# Batch ALD throughput: the ceiling set by load-dependent cycle time

**Result.** A batch reactor coats $B$ wafers per run with a film of thickness $H$. The growth per cycle is $g$, so a run has $n=H/g$ cycles. Each run carries a load overhead $t_L$, and one cycle lasts $a+bB$. The throughput is

$$X(B)=\frac{B}{t_L+n(a+bB)} .$$

It rises with $B$ towards the ceiling $X_\infty$ and reaches half of it at the load $B_{1/2}$:

$$X_\infty=\frac{1}{nb},\qquad B_{1/2}=\frac{t_L+na}{nb},\qquad \frac{X}{X_\infty}=\frac{B}{B+B_{1/2}} .$$

**Premises and conventions.**

- The growth per cycle is the same in every cycle, from the first one on, and $H/g$ is an integer. 
- The quantities $t_L$, $a$ and $b$ are positive and do not depend on $B$ or $n$. Problem 6 relaxes this for $t_L$.
- Runs are identical and follow one another without idle time. Throughput means wafers finished per unit time over many runs.
- $B$ counts wafers. The formulas are also evaluated at non-integer $B$, and at loads above the capacity of a tool, with $a$ and $b$ unchanged. The ceiling is thus a limit of the formula, while a tool of capacity $B_{\max}$ operates at $B\le B_{\max}$.

The seven problems below prove the result piece by piece and then apply it.

## Problem 1. From thickness to run time

Show that a run lasts $T(B)=t_L+n(a+bB)$ with $n=H/g$, and that the throughput is $B/T(B)$.

**Solution.** The run time is the overhead plus $n$ equal cycle times, and the throughput is the load divided by this sum.

*Proof.* After $n$ cycles of constant growth $g$ the thickness is $ng$. Setting $ng=H$ gives $n=H/g$. Every cycle of the run lasts $a+bB$, so the cycles together last

$$\sum_{k=1}^{n}(a+bB)=n(a+bB).$$

Adding the overhead, which occurs once per run, gives $T(B)$. In $m$ successive runs the tool finishes $mB$ wafers in the time $mT(B)$. The ratio is $X=B/T(B)$ for every $m$. ∎

## Problem 2. Why the cycle time grows linearly with the load

HfO₂ is grown from a metal precursor with one Hf atom per molecule and from water. Each reacting precursor molecule leaves its Hf atom in the film, and each reacting water molecule leaves its O atom there. All oxygen in the film comes from water. The film holds $\nu$ Hf atoms per unit volume.

The two reactants arrive at constant molecular rates $F_1$ (precursor) and $F_2$ (water). Of the delivered molecules a fraction $\eta$ reacts, equal for both reactants and independent of the load. A dose ends when the surface is saturated. Each wafer exposes an area $S$, and the walls and the wafer carrier expose a fixed area $S_0$ that takes up as much per unit area. The purges of one cycle last $t_P$ in total. Find $a$ and $b$.

**Solution.** With the dose time per unit area

$$\sigma=\frac{\nu g}{\eta}\left(\frac{1}{F_1}+\frac{2}{F_2}\right),$$

the coefficients are

$$a=t_P+\sigma S_0,\qquad b=\sigma S .$$

*Proof.* One cycle adds a layer of thickness $g$, which contains $\nu g$ Hf atoms and $2\nu g$ O atoms per unit area. The required uptakes per unit area are therefore $q_1=\nu g$ precursor molecules and $q_2=2\nu g$ water molecules.

The total exposed area is $S_0+BS$. During a dose of length $t_i$ the number of reacting molecules is $\eta F_i t_i$. Saturation requires

$$\eta F_i t_i=q_i(S_0+BS),\qquad\text{so}\qquad t_i=\frac{q_i(S_0+BS)}{\eta F_i}.$$

The two doses together last $\sigma(S_0+BS)$. Adding the purges gives the cycle time

$$t_P+\sigma S_0+\sigma S\,B .$$

The part without $B$ is $a$, and the factor of $B$ is $b$. ∎

The coefficient $b$ is thus the extra dosing time that one more wafer costs in each cycle. The coefficient $a$ contains the purges and the dosing of surfaces that are present at any load.

## Problem 3. The rise towards the ceiling

Show that each added wafer raises the throughput, that successive gains shrink, and that $X$ stays below $1/(nb)$ at every finite load while approaching it as $B\to\infty$.

**Solution.** Write $C=t_L+na$ for the part of the run time that does not depend on the load. Then $T(B)=C+nbB$, and

$$X(B+1)-X(B)=\frac{C}{(C+nbB)\,(C+nb(B+1))},$$

$$\frac{1}{nb}-X(B)=\frac{C}{nb\,(C+nbB)} .$$

*Proof.* Over a common denominator, the numerator of the first difference is

$$(B+1)(C+nbB)-B\bigl(C+nb(B+1)\bigr)=C,$$

because the terms $nbB(B+1)$ cancel, as do the terms $BC$. Since $C>0$, the gain is positive. Both factors in its denominator grow with $B$, so the gain shrinks from one wafer to the next.

For the second difference the numerator is $(C+nbB)-nbB=C$. The distance to $1/(nb)$ is therefore positive at every finite $B$, and it tends to zero as $B\to\infty$. ∎

Two consequences follow. The best load of a tool with capacity $B_{\max}$ is $B_{\max}$. And a larger batch dilutes $C$ over more wafers, but it leaves the dosing time $nb$ per wafer untouched.

## Problem 4. The half-ceiling load

Find the load at which the throughput equals a fraction $f$ of the ceiling, with $0<f<1$, and interpret the case $f=\tfrac12$.

**Solution.** The load is

$$B_f=\frac{f}{1-f}\,B_{1/2},\qquad B_{1/2}=\frac{t_L+na}{nb}.$$

*Proof.* Dividing $X$ by $X_\infty=1/(nb)$ gives

$$\frac{X}{X_\infty}=\frac{nbB}{C+nbB}=\frac{B}{B+C/(nb)} .$$

Setting the ratio equal to $f$ yields $B(1-f)=f\,C/(nb)$, hence the stated $B_f$. For $f=\tfrac12$ the prefactor is 1, which identifies $C/(nb)$ as $B_{1/2}$. ∎

At $B=B_{1/2}$ the load-proportional time $nbB$ equals the load-independent time $C$. Below this load more than half of the run is spent on $C$. Three quarters of the ceiling require $3B_{1/2}$, and nine tenths require $9B_{1/2}$.

## Problem 5. Thickness and growth per cycle

How do the ceiling and the half-ceiling load change with the number of cycles? Does a larger growth per cycle raise the ceiling in the delivery model of Problem 2?

**Solution.** At fixed $a$ and $b$ the ceiling falls as $1/n$, and the half-ceiling load falls towards $a/b$:

$$B_{1/2}=\frac{a}{b}+\frac{t_L}{nb}.$$

In the delivery model the ceiling does not depend on $g$:

$$X_\infty=\frac{\eta}{\nu HS}\left(\frac{1}{F_1}+\frac{2}{F_2}\right)^{-1}.$$

*Proof.* Dividing $t_L+na$ by $nb$ term by term gives the first formula. Its second term is positive and decreases with $n$, with limit zero. For the second formula, insert $n=H/g$ and $b=\sigma S$:

$$nb=\frac{H}{g}\cdot\frac{\nu g S}{\eta}\left(\frac{1}{F_1}+\frac{2}{F_2}\right)=\frac{\nu HS}{\eta}\left(\frac{1}{F_1}+\frac{2}{F_2}\right).$$

The growth per cycle cancels, and the reciprocal is the stated ceiling. ∎

The product $nb$ is the time needed to deliver the material for the film on one wafer. A larger $g$ at fixed $\nu$, $\eta$, $F_1$, $F_2$ and $t_P$ means fewer cycles with proportionally longer doses. It still shortens the run, because the purge time $nt_P=Ht_P/g$ falls.

## Problem 6. The ceiling from two timed runs

Let the overhead contain a handling time $\tau$ per wafer, so that $t_L=t_0+\tau B$. Two runs with the same number of cycles and with loads $B_1<B_2$ last $T_1$ and $T_2$. Find the ceiling and the half-ceiling load from these four numbers. Evaluate them for invented readings: 10 wafers in 1500 s and 20 wafers in 1740 s.

**Solution.**

$$X_\infty=\frac{B_2-B_1}{T_2-T_1},\qquad B_{1/2}=\frac{B_2T_1-B_1T_2}{T_2-T_1}.$$

*Proof.* The run time is again a straight line in the load:

$$T(B)=C_0+\kappa B,\qquad C_0=t_0+na,\qquad \kappa=nb+\tau .$$

Problems 3 and 4 used nothing but this linear form with positive coefficients. Their results therefore hold with $C$ replaced by $C_0$ and $nb$ by $\kappa$: the ceiling is $1/\kappa$, and the half-ceiling load is $C_0/\kappa$. The two readings give

$$\kappa=\frac{T_2-T_1}{B_2-B_1},\qquad C_0=T_1-\kappa B_1=\frac{B_2T_1-B_1T_2}{B_2-B_1},$$

and the stated formulas follow. For $\tau=0$ they return $1/(nb)$ and $(t_L+na)/(nb)$. ∎

For the invented readings the slope is 24 s per wafer and the intercept is 1260 s. The ceiling is 150 wafers per hour, and half of it is reached at 52.5 wafers. Neither number requires $t_0$, $a$, $b$ or $\tau$ to be known separately.

## Problem 7. 5 nm HfO₂ in a 25-wafer mini-batch tool

A model tool holds up to 25 wafers and deposits 5 nm of HfO₂. Both faces of each wafer are coated, and wafer edges are left out of the area. All parameters in the following table are assumed, and the load overhead does not depend on the load.

| Assumed parameter | Value |
|---|---|
| Growth per cycle $g$ | 0.1 nm |
| Hf atoms per film volume $\nu$ | 25 nm⁻³ |
| Wafer radius $r$ | 150 mm |
| Fixed coated area $S_0$ | 1 m² |
| Reacting fraction $\eta$ | 0.2 |
| Precursor rate $F_1$ | 6.0 × 10¹⁸ s⁻¹ |
| Water rate $F_2$ | 2.4 × 10¹⁹ s⁻¹ |
| Purge time per cycle $t_P$ | 10 s |
| Load overhead $t_L$ | 600 s |

Find the throughput at full load, the ceiling and the half-ceiling load. Then compare three changes at full load: halving $t_L$, halving $t_P$, and doubling both delivery rates. Assume that the shorter purge still separates the doses and that $\eta$ stays the same.

**Solution.** The full tool delivers 49.8 wafers per hour. The ceiling is 163 wafers per hour, and half of it would require 56.9 wafers, more than the tool holds. Of the three changes, doubling the delivery rates gives the largest throughput.

*Cycle count and coefficients.* Problem 1 gives $n=H/g$, which is 50 cycles. The coated area per wafer is $S=2\pi r^2$, or 0.141 m². Problem 2 then gives a fixed part $a$ of 13.1 s and a load coefficient $b$ of 0.442 s per wafer.

*Ceiling and half-ceiling load.* The load-independent time $C=t_L+na$ is 1260 s. The dosing time $nb$ is 22.1 s per wafer. Their ratio is $B_{1/2}$, and the reciprocal of $nb$ is $X_\infty$. The run time $T=C+nbB$ gives the following values.

| Load $B$ | Run time (s) | Wafers per hour | Share of ceiling (%) |
|---|---|---|---|
| 1 | 1278 | 2.82 | 1.73 |
| 5 | 1367 | 13.2 | 8.08 |
| 10 | 1477 | 24.4 | 15.0 |
| 25 | 1808 | 49.8 | 30.5 |

*Thicker films.* By Problem 5 the half-ceiling load stays above $a/b$ for every thickness, and here $a/b$ is 29.7 wafers. This exceeds the capacity of 25. The model tool therefore runs below half its ceiling at any film thickness, and removing the load overhead altogether would not change that.

*Three changes.* Halving $t_L$ saves $t_L/2$ per run, and halving $t_P$ saves $nt_P/2$. Doubling both rates halves $\sigma$ and saves $n\sigma(S_0+BS)/2$. At full load this gives:

| Change | Time saved per run (s) | Wafers per hour | Ceiling (wafers per hour) | $B_{1/2}$ |
|---|---|---|---|---|
| $t_L$ halved | 300 | 59.7 | 163 | 43.3 |
| $t_P$ halved | 250 | 57.7 | 163 | 45.6 |
| $F_1$, $F_2$ doubled | 354 | 61.9 | 326 | 107 |

The first two changes reduce $C$ and leave the ceiling where it was. The third doubles the ceiling, since $b$ is halved. It also raises $B_{1/2}$, although the throughput increases: the half-ceiling load is measured against a ceiling that has itself moved. Tools with different $nb$ are therefore compared by $X(B)$ at the intended load, and $B_{1/2}$ shows how far each one is from its own ceiling.

The throughput $X$ is plotted against the load $B$ for the model tool, for halved $t_L$ and for doubled delivery rates, with a film of 5 nm and all other parameters as in the table of assumed values; loads above the capacity of 25 wafers only continue the formula. The curves for the model tool and for halved $t_L$ stay below their common ceiling of 163 wafers per hour. The curve for doubled rates crosses this line at 107 wafers, where it has reached only half of its own ceiling.

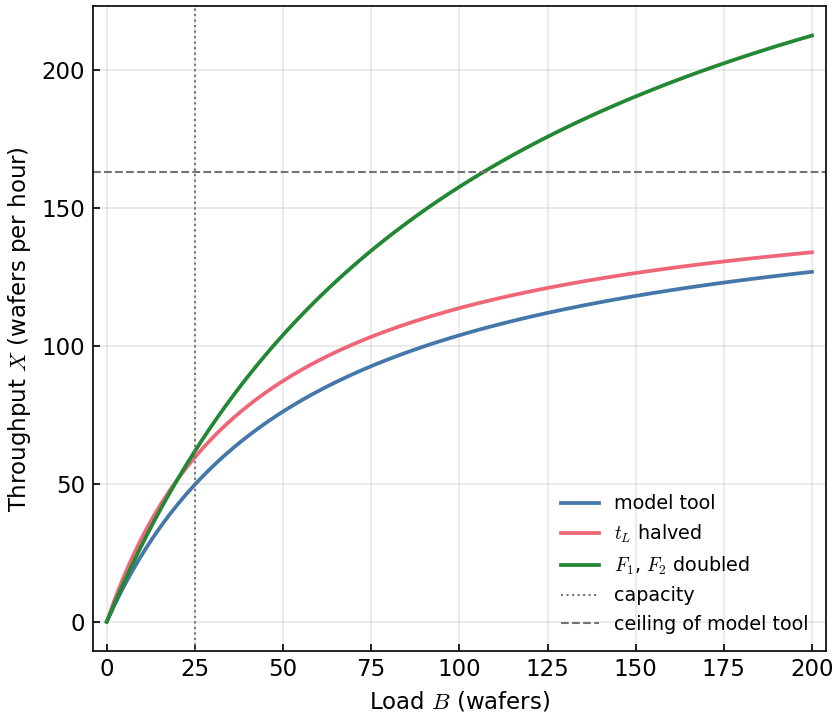

